TWO-STATE EXCHANGE MODEL OF SEGREGATION DURING LAYER GROWTH

1. Result

A crystal grows one atomic layer per time τ at temperature T. A dilute solute exchanges places with host atoms between the top layer and the layer beneath it. The rate constant is k_up for a solute atom moving from the second layer to the top and k_down for the reverse move. The energy falls by E_s > 0 when the solute moves up. Define

K = k_up/k_down = exp(E_s/k_B T), z = (k_up + k_down)τ.

Carried fraction. Of the solute present in the top layer when a new layer covers it, the fraction

R = [K/(1 + K)] [1 − exp(−z)] (1)

has moved into the new top layer one period later. Of the solute deposited with the new layer, the fraction

D = [1/(1 + K)] [1 − exp(−z)] = R/K (2)

has sunk into the layer beneath in the same period.

Trail of a thin doped layer. Let θ be the solute fraction in the top layer, numbered 0, when growth of pure host begins. The final solute fraction in layer n is

x_n = θ(1 − R)R^n, n = 0, 1, 2, … (3)

It decays as exp(−n/λ) with the segregation length, counted in layers,

λ = 1/ln(1/R). (4)

Profile of a well. Let layers 1 to N be deposited with solute fraction x0, and let all layers before and after them be deposited as pure host. The final fractions are

x_0 = D x0, (5a)
x_n = x0[1 − (1 − D)R^n], 1 ≤ n ≤ N − 1, (5b)
x_(N+m) = (1 − D)x0(1 − R^N)R^m, m = 0, 1, 2, … (5c)

For D → 0 at fixed R this becomes the short profile

x_n = x0(1 − R^n) for 1 ≤ n ≤ N, x_(N+m) = x0(1 − R^N)R^m for m ≥ 0. (6)

In every layer, (5) and (6) differ by at most D x0, which is less than x0/(1 + K).

Temperature of strongest segregation. Let k_up = ν exp(−E_up/k_B T) and k_down = ν exp[−(E_up + E_s)/k_B T], with E_up > 0 and ντ ≥ 2E_up/E_s. Then R and λ have a single maximum as functions of temperature. It lies at the temperature T* where

(e^z − 1)/z = 1 + (E_up/E_s)(1 + K). (7)

Below T* the carried fraction rises with temperature, and above T* it falls. If E_up ≥ E_s/2, then T* lies above the crossover temperature T_x at which z = 1.

2. Premises and conventions

(a) Each layer is placed at once, at the start of its period. The next layer follows after the time τ.

(b) During a period, solute atoms exchange between the top layer and the second layer. All deeper layers are frozen. No solute leaves the crystal.

(c) Both layers have the same number of sites available to the solute. The symbols x_s and x_b are the fractions of these sites that the solute occupies in the top layer and in the second layer.

(d) The occupations of the two layers are uncorrelated, and x_s and x_b are small compared with 1.

(e) The temperature and τ are constant. E_s, E_up and ν do not depend on temperature or composition. The two directions of exchange share one saddle point and one prefactor ν.

For InGaAs grown on GaAs along [001], the solute is In, the host atom is Ga, and a layer means one plane of group-III sites with its plane of As. Fractions refer to the group-III sites, so x is the x of In_xGa_(1−x)As.

Premise (e) gives the ratio of the rate constants. The top state lies lower by E_s, so the barrier seen from it is higher by E_s. Dividing the two Arrhenius expressions cancels ν and E_up and leaves k_up/k_down = exp(E_s/k_B T) = K.

3. Proof of the carried fraction

An upward move needs a solute atom below and a host atom above. With uncorrelated occupations its rate per site is k_up x_b(1 − x_s). The rate of the reverse move is k_down x_s(1 − x_b). Hence

dx_s/dt = k_up x_b(1 − x_s) − k_down x_s(1 − x_b)
= k_up x_b − k_down x_s − (k_up − k_down)x_s x_b. (8)

The last term is the fraction (1 − 1/K)x_s of the first. This is smaller than x_s, so premise (d) permits dropping it:

dx_s/dt = k_up x_b − k_down x_s. (9)

Exchange conserves the sum C = x_s + x_b. Substituting x_b = C − x_s gives

dx_s/dt = k_up C − (k_up + k_down)x_s. (10)

The stationary value is C k_up/(k_up + k_down) = C K/(1 + K). The deviation from it decays with the rate k_up + k_down, so at the end of the period

x_s(τ) = C K/(1 + K) + [x_s(0) − C K/(1 + K)] exp(−z). (11)

Let a be the fraction deposited with the new layer, and let S be the fraction in the old top layer at the moment it is covered. The period starts with x_s(0) = a and x_b(0) = S, so C = a + S. The coefficient of S in (11) is

[K/(1 + K)] [1 − exp(−z)] = R.

The coefficient of a is

K/(1 + K) + [1/(1 + K)] exp(−z) = 1 − [1/(1 + K)] [1 − exp(−z)] = 1 − D.

Therefore

x_s(τ) = R S + (1 − D)a, (12)
x_b(τ) = (1 − R)S + D a, (13)

where (13) follows from x_b = C − x_s. This proves (1) and (2).

4. Proof of the trail

Number the layers in order of deposition. Let a_n be the fraction deposited with layer n, and let S_n be the fraction in layer n at the end of its own period as the top layer. Equation (12) gives

S_n = R S_(n−1) + (1 − D)a_n. (14)

Layer n spends the next period as the second layer and is then frozen. Its final fraction follows from (13):

x_n = (1 − R)S_n + D a_(n+1). (15)

For the thin doped layer, S_0 = θ and a_n = 0 for n ≥ 1. Equation (14) then gives S_n = θR^n, and (15) gives x_n = θ(1 − R)R^n, which is (3). Writing R^n = exp[−n ln(1/R)] identifies the length (4).

Two sums follow from the geometric series with 0 < R < 1. The total is

Σ x_n = θ(1 − R)/(1 − R) = θ,

so the trail contains all the solute that was in the top layer when pure growth began. The mean layer number of the trail is

(1 − R) Σ nR^n = R/(1 − R). (16)

The fraction θ is the one left at the end of the doped layer's own period. If the amount a_0 was deposited with that layer on pure host, then θ = (1 − D)a_0, and D a_0 lies in the layer beneath.

5. Proof of the well profile

Now S_0 = 0 and a_n = x0 for 1 ≤ n ≤ N. Iterating (14) gives

S_n = (1 − D)x0(1 + R + … + R^(n−1))
= (1 − D)x0(1 − R^n)/(1 − R), 1 ≤ n ≤ N. (17)

Layer 0 has S_0 = 0 and is covered by a layer with a_1 = x0. Equation (15) gives x_0 = D x0, which is (5a).

For 1 ≤ n ≤ N − 1 the covering layer also brings x0, so

x_n = (1 − D)x0(1 − R^n) + D x0 = x0[1 − (1 − D)R^n],

which is (5b).

Layer N is covered by pure host, so x_N = (1 − R)S_N = (1 − D)x0(1 − R^N). In the following layers (14) gives S_(N+m) = S_N R^m. Multiplication by 1 − R gives (5c).

The profile must contain the deposited amount N x0. Summing (5) and dividing by x0 gives

D + (N − 1) − (1 − D)(R − R^N)/(1 − R) + (1 − D)(1 − R^N)/(1 − R)
= D + (N − 1) + (1 − D) = N,

because the two numerators combine to (1 − D)(1 − R), which cancels the denominator.

Comparison with the short profile. Subtracting (6) from (5) leaves

D x0 R^n for 1 ≤ n ≤ N − 1,
−D x0(1 − R^N)R^m for layer N + m, m ≥ 0.

In layer 0, where the short profile has no solute, the difference is D x0. None of these exceeds D x0 in magnitude. Since 1 − exp(−z) < 1, equation (2) gives D < 1/(1 + K). The short profile therefore corresponds to neglecting the sinking of newly deposited solute during its own period.

6. The two limits of the carried fraction

Since K/(1 + K) = k_up/(k_up + k_down), equation (1) gives

R → k_up τ for τ → 0, (18)
R → K/(1 + K) for τ → ∞. (19)

The first limit is kinetic: few solute atoms have time to climb. The second is the equilibrium distribution between the two layers. Both expressions are upper bounds, because 1 − exp(−z) is smaller than z and smaller than 1 for z > 0:

R < k_up τ and R < K/(1 + K). (20)

The kinetic bound rises with temperature and the equilibrium bound falls. Their ratio is k_up τ(1 + K)/K = z, so they cross at z = 1. This defines T_x.

At fixed temperature the derivative is dR/dτ = k_up exp(−z) > 0. Slower growth thus carries a larger fraction forward.

7. Proof of the temperature maximum

Let β = 1/(k_B T). The two factors of R depend on β through K = exp(βE_s) and through z. For the first factor,

d ln[K/(1 + K)]/dβ = E_s/(1 + K). (21)

For z, differentiation of the two Arrhenius rates gives

dz/dβ = −τ[E_up k_up + (E_up + E_s)k_down]
= −z[E_up + E_s/(1 + K)], (22)

because k_down/(k_up + k_down) = 1/(1 + K). The second factor obeys

d ln[1 − exp(−z)]/dz = 1/(e^z − 1).

Combining the three results,

d ln R/dβ = E_s/(1 + K) − [E_up + E_s/(1 + K)] z/(e^z − 1). (23)

Multiply (23) by the positive quantity [(1 + K)/E_s](e^z − 1)/z. The sign of the derivative is then the sign of

F = (e^z − 1)/z − 1 − (E_up/E_s)(1 + K). (24)

The series (e^z − 1)/z = 1 + z/2 + z²/6 + … has positive coefficients, so this function increases with z. By (22), z decreases as β increases. K increases with β. Hence F decreases strictly with β and has at most one zero.

For β → ∞, z → 0 and K → ∞, so F becomes negative. For β → 0, K → 1 and z → 2ντ. The first two terms of the series give (e^z − 1)/z > 1 + ντ there, so F > ντ − 2E_up/E_s ≥ 0 under the stated condition. F therefore has one zero, and setting F = 0 gives (7).

At smaller β, that is at higher temperature, d ln R/dβ is positive and R falls with rising temperature. At larger β the derivative is negative and R rises with temperature. The zero is thus the maximum of R. Because dλ/dR = 1/(R ln²R) > 0, λ has its maximum at the same temperature.

Position relative to the crossover. If E_up ≥ E_s/2, then K > 1 makes the right side of (7) larger than 2. At z = 1 the left side is e − 1, which is smaller than 2. The left side increases with z, so z > 1 at the maximum. Since z increases with temperature, T* > T_x.

Effect of the growth rate. At fixed β, a longer τ raises z and therefore F. The zero of F moves to larger β, so slower growth shifts the maximum to lower temperature. It also raises the maximum value, because dR/dτ > 0 at every temperature.

8. Illustration: a dilute InGaAs well in GaAs

Take a model well of N = 10 layers deposited with In fraction x0 = 0.02 between layers of GaAs. The growth temperature is 700 K and the monolayer time is 1 s. The exchange parameters are assumed: ν = 10¹³ s⁻¹, E_up = 1.8 eV and E_s = 0.2 eV. All results below belong to this model.

Rates. The energy gain gives K = 27.5. The Arrhenius expressions give k_up = 1.10 s⁻¹ and k_down = 0.0399 s⁻¹, so z = 1.14.

Carried fraction. Equations (1), (2) and (4) give

R = 0.656, D = 0.0238, λ = 2.37 layers.

By (16), the mean layer number of a thin-layer trail is 1.90.

Profile. The table compares (5) with the short profile (6).

Layer | In fraction from (5) | In fraction from (6)
0 | 0.00048 | 0
1 | 0.00720 | 0.00689
2 | 0.01161 | 0.01140
5 | 0.01763 | 0.01758
9 | 0.01956 | 0.01955
10 | 0.01924 | 0.01971
11 | 0.01261 | 0.01292
15 | 0.00233 | 0.00239

The first deposited layer retains less than half of its nominal In fraction, and In extends into the GaAs deposited after the well. The two profiles differ by at most D x0 = 0.00048.

Check of dilution. Within one period x_s moves monotonically between its initial and final values, by (11). Its largest value during growth is therefore the larger of x0 and S_N. Here S_N = 0.0559 is the larger. The term dropped from (8) is then at most the fraction 0.0538 of the upward term along this solution.

Temperature of strongest segregation. With the same assumed parameters and the same τ, the bounds (20) cross at T_x = 697 K. Equation (7) gives T* = 746 K, where z = 7.35. For a dilute trail at T*, R = 0.957 and λ = 22.6 layers. The chosen growth temperature lies below T*, so a small increase in temperature would lengthen the trail in this model.

The carried fraction climbs steeply to its maximum at T* and then falls slowly, staying close to the equilibrium bound; it lies farthest below the bounds around their crossing at T_x. The figure plots R from (1) and the smaller of the two bounds (20) against temperature, with τ = 1 s, ν = 10¹³ s⁻¹, E_up = 1.8 eV and E_s = 0.2 eV held fixed.

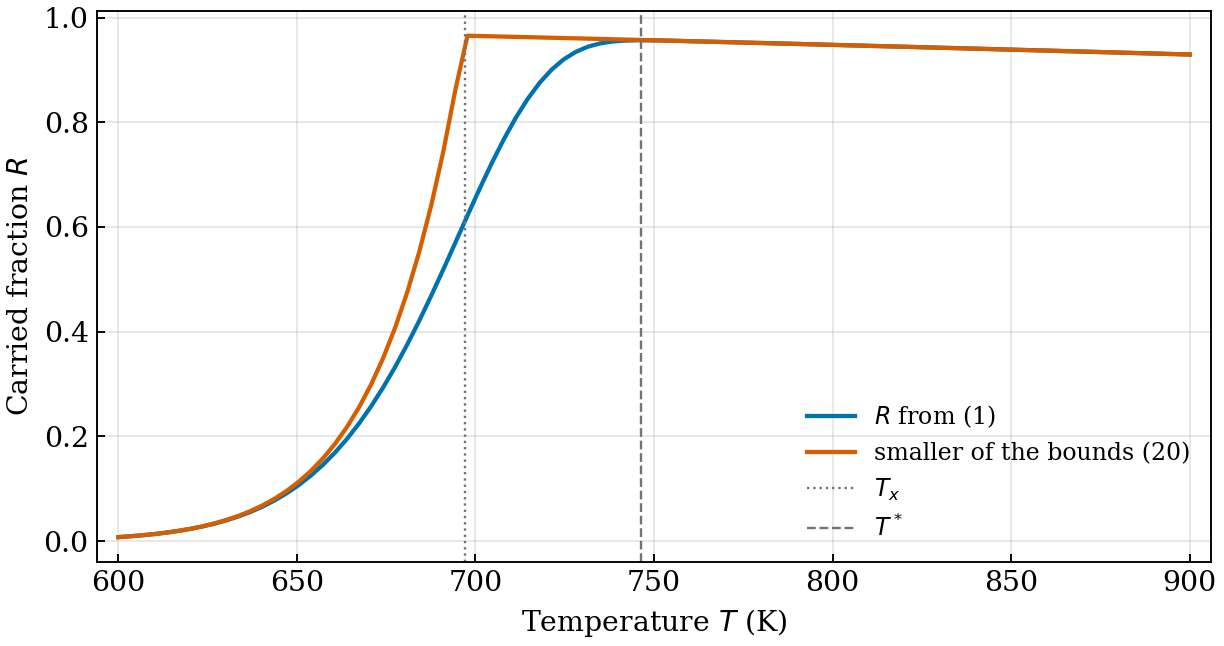

